# Appendix: Inferring the screening length and background permittivity of a thick metal plate

## A.1 Data and task

A model storage capacitor has a dielectric film between two identical metal plates. Each plate has thickness $d=$ 10 nm and is charged on its inner face; the field vanishes at its outer face. The equivalent oxide thickness (EOT) of a capacitance per area $C$ is defined as $\kappa_r\varepsilon_0/C$, with the reference permittivity $\kappa_r=$ 3.9.

The following values were made for this exercise and rounded as data are.

| Film thickness $t_i$ (nm) | Total EOT $T_i$ (nm) |
|---|---|
| 4.0 | 0.558 |
| 6.0 | 0.754 |
| 8.0 | 0.946 |
| 10.0 | 1.143 |

Each $T_i$ has an independent standard error $\sigma_T=$ 0.002 nm. A separate calculation for the plate metal gives the density of states at the Fermi level, per volume and energy and for both spins, as $g_F=$ 40 eV$^{-1}$ nm$^{-3}$, with an independent standard error of 2 eV$^{-1}$ nm$^{-3}$.

Find the film permittivity $k_f$, the EOT penalty $P$ of one plate, its screening length $\lambda$ and its background relative permittivity $k_e$, with their standard errors. The quantity $k_e$ describes the polarisation of the plate without the response of the electrons counted in $g_F$.

The premises are a film permittivity independent of $t$, no further interfacial layer, and linear Thomas–Fermi screening with $g_F$ constant over the energies involved.

## A.2 Forward model

Let $x$ run from the film interface ($x=0$) to the outer face ($x=d$). Let $\psi(x)$ be the electrostatic potential minus its value in the neutral metal at the same electrochemical potential, and let $e>0$ be the elementary charge. A positive $\psi$ lowers the electron energies by $e\psi$ and raises the electron density by $g_Fe\psi$. The charge density is therefore $\rho=-e^2g_F\psi$, and Poisson's equation becomes

$$\psi''=\frac{\psi}{\lambda^2},\qquad \lambda=\sqrt{\frac{\varepsilon_0k_e}{e^2g_F}} .$$

The condition $\psi'(d)=0$ selects $\psi=A\cosh[(d-x)/\lambda]$. The charge per area is

$$\sigma=\int_0^d\rho\,dx=-e^2g_FA\lambda\sinh(d/\lambda).$$

The voltage lost in the plate per unit charge is $-\psi(0)/\sigma$, which is an inverse capacitance in series with the film. Multiplication by $\kappa_r\varepsilon_0$ gives the penalty

$$P=\kappa_r\frac{\lambda}{k_e}\coth\frac d\lambda .$$

If both faces instead carry the same charge $\sigma$, the potential is symmetric about $x=d/2$. Each half is then a plate of thickness $d/2$ with zero field at its inner end, so the penalty at each face is

$$P_2=\kappa_r\frac{\lambda}{k_e}\coth\frac d{2\lambda}=P\left[1+\frac1{\cosh(d/\lambda)}\right].$$

## A.3 From the total EOT to the plate penalty

The film and the two plates are in series, so

$$T_i=m\,t_i+b,\qquad m=\frac{\kappa_r}{k_f},\qquad b=2P .$$

With $n=4$ points, means $\bar t$ and $\bar T$, and $S=\sum_i(t_i-\bar t)^2$, least squares gives

$$m=\frac1S\sum_i(t_i-\bar t)(T_i-\bar T),\qquad b=\bar T-m\bar t .$$

The slope is $m=$ 0.09735, hence $k_f=$ 40.1. The intercept is $b=$ 0.169 nm, hence $P=$ 0.0844 nm. The largest residual is smaller than $\sigma_T$, so the line describes the data within their stated error.

The total EOT $T$ is plotted against the film thickness $t$ for the reference permittivity $\kappa_r=$ 3.9, with the four data points and the least-squares line extended to $t=0$. There the line meets the horizontal mark at $b=$ 0.169 nm, the contribution of the two plates that remains when the film's share has gone to zero.

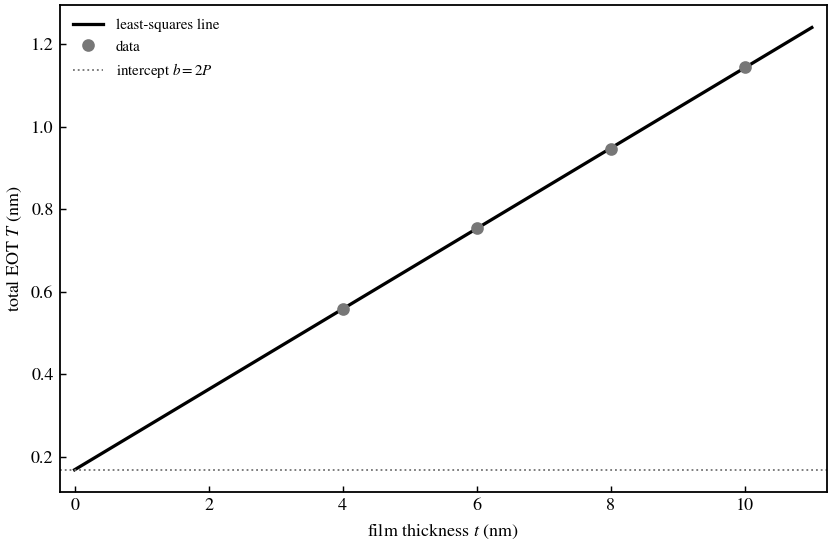

The intercept is a weighted sum $b=\sum_ic_iT_i$ with $c_i=1/n-\bar t(t_i-\bar t)/S$. The cross term in $\sum_ic_i^2$ vanishes because $\sum_i(t_i-\bar t)=0$. Therefore

$$\sigma_P=\frac{\sigma_b}2=\frac{\sigma_T}2\sqrt{\frac1n+\frac{\bar t^{\,2}}S},\qquad \frac{\sigma_{k_f}}{k_f}=\frac{\sigma_T}{m\sqrt S},$$

where the second relation is to first order. The values are $\sigma_P=$ 0.0016 nm and $\sigma_{k_f}=$ 0.18.

## A.4 From the penalty to the plate parameters

Substituting $k_e=e^2g_F\lambda^2/\varepsilon_0$ into $P$ leaves one equation for $\lambda$:

$$\lambda\tanh\frac d\lambda=s,\qquad s=\frac{\kappa_r\varepsilon_0}{e^2g_FP}.$$

With $y=d/\lambda$, the logarithmic derivatives of the left side are

$$\frac{\partial\ln s}{\partial\ln\lambda}=1-w,\qquad \frac{\partial\ln s}{\partial\ln d}=w,\qquad w=\frac{2y}{\sinh2y}.$$

Since $\sinh z>z$ for $z>0$, $w$ lies between 0 and 1. The left side thus increases with $\lambda$, from 0 towards $d$, and there is one solution if $s<d$ and none otherwise. Here $s=$ 0.0638 nm, which meets the condition. The solution is

$$\lambda=\text{0.0638}\ \text{nm},\qquad k_e=\text{2.95} .$$

The ratio $d/\lambda$ is 157. The relative deviation of $\lambda$ from $s$ is $\coth y-1=2/(e^{2y}-1)$, which is less than one millionth of $\sigma_P/P$. The plate is thick in this sense, and the closed forms

$$\lambda=\frac{\kappa_r\varepsilon_0}{e^2g_FP},\qquad k_e=\frac{\kappa_r^2\varepsilon_0}{e^2g_FP^2}$$

may be used. They also show why $g_F$ is needed: in the thick limit $P=\kappa_r\sqrt{\varepsilon_0/(e^2g_Fk_e)}$, so the capacitance data fix the product $g_Fk_e$ but not its factors.

## A.5 How the errors carry through

Differentiating the equation for $\lambda$ and the definition of $k_e$ gives, for any $d$,

$$d\ln\lambda=-\frac{d\ln P+d\ln g_F+w\,d\ln d}{1-w},\qquad d\ln k_e=d\ln g_F+2\,d\ln\lambda .$$

For a thin plate $w$ approaches 1 and the errors are amplified. For the present plate $w$ is less than one millionth of $\sigma_P/P$, and the relations reduce to

$$d\ln\lambda=-d\ln P-d\ln g_F,\qquad d\ln k_e=-2\,d\ln P-d\ln g_F .$$

Let $\epsilon_P=\sigma_P/P$ and $\epsilon_g=\sigma_g/g_F$ be the relative standard errors. Their values are 1.9 % and 5.0 %. Independence of the two errors gives

$$\epsilon_\lambda^2=\epsilon_P^2+\epsilon_g^2,\qquad \epsilon_k^2=4\epsilon_P^2+\epsilon_g^2,\qquad \operatorname{cov}(\ln\lambda,\ln k_e)=2\epsilon_P^2+\epsilon_g^2 .$$

| Quantity | Value | Standard error |
|---|---|---|
| $k_f$ | 40.1 | 0.18 |
| $P$ (nm) | 0.0844 | 0.0016 |
| $\lambda$ (nm) | 0.0638 | 0.0034 |
| $k_e$ | 2.95 | 0.19 |

The correlation coefficient of $\ln\lambda$ and $\ln k_e$ is 0.958. In the ratio $\lambda/k_e$ the error of $g_F$ cancels:

$$\operatorname{var}\ln(\lambda/k_e)=\epsilon_\lambda^2+\epsilon_k^2-2(2\epsilon_P^2+\epsilon_g^2)=\epsilon_P^2 .$$

The ratio is therefore known to 1.9 %, better than either of its members.

**Common thickness offset.** Suppose that each film is thicker than reported by the same $\delta$. The slope is unchanged, but the fitted intercept is $2P_\text{true}+m\delta$, so $P_\text{true}=P-m\delta/2$. For an assumed $\delta=$ 0.05 nm, the corrected values are $P_\text{true}=$ 0.0820 nm, $\lambda=$ 0.0657 nm and $k_e=$ 3.13. The relative shift of $P$ exceeds $\epsilon_P$. More films with the same offset would not remove this shift, because $m\delta$ does not depend on $n$.

## A.6 Consequence for a plate charged on both faces

At fixed $\lambda$ and $k_e$, the relative excess $P_2/P-1=1/\cosh(d/\lambda)$ equals $\epsilon_P$ at the thickness

$$d_*=\lambda\,\operatorname{arcosh}(1/\epsilon_P),$$

which is 0.296 nm in this continuum model. The plate is thicker than $d_*$, and the excess decreases with $d$. The penalty inferred from one-face charging therefore applies, within its standard error, to each face of the same plate when both faces carry equal charge.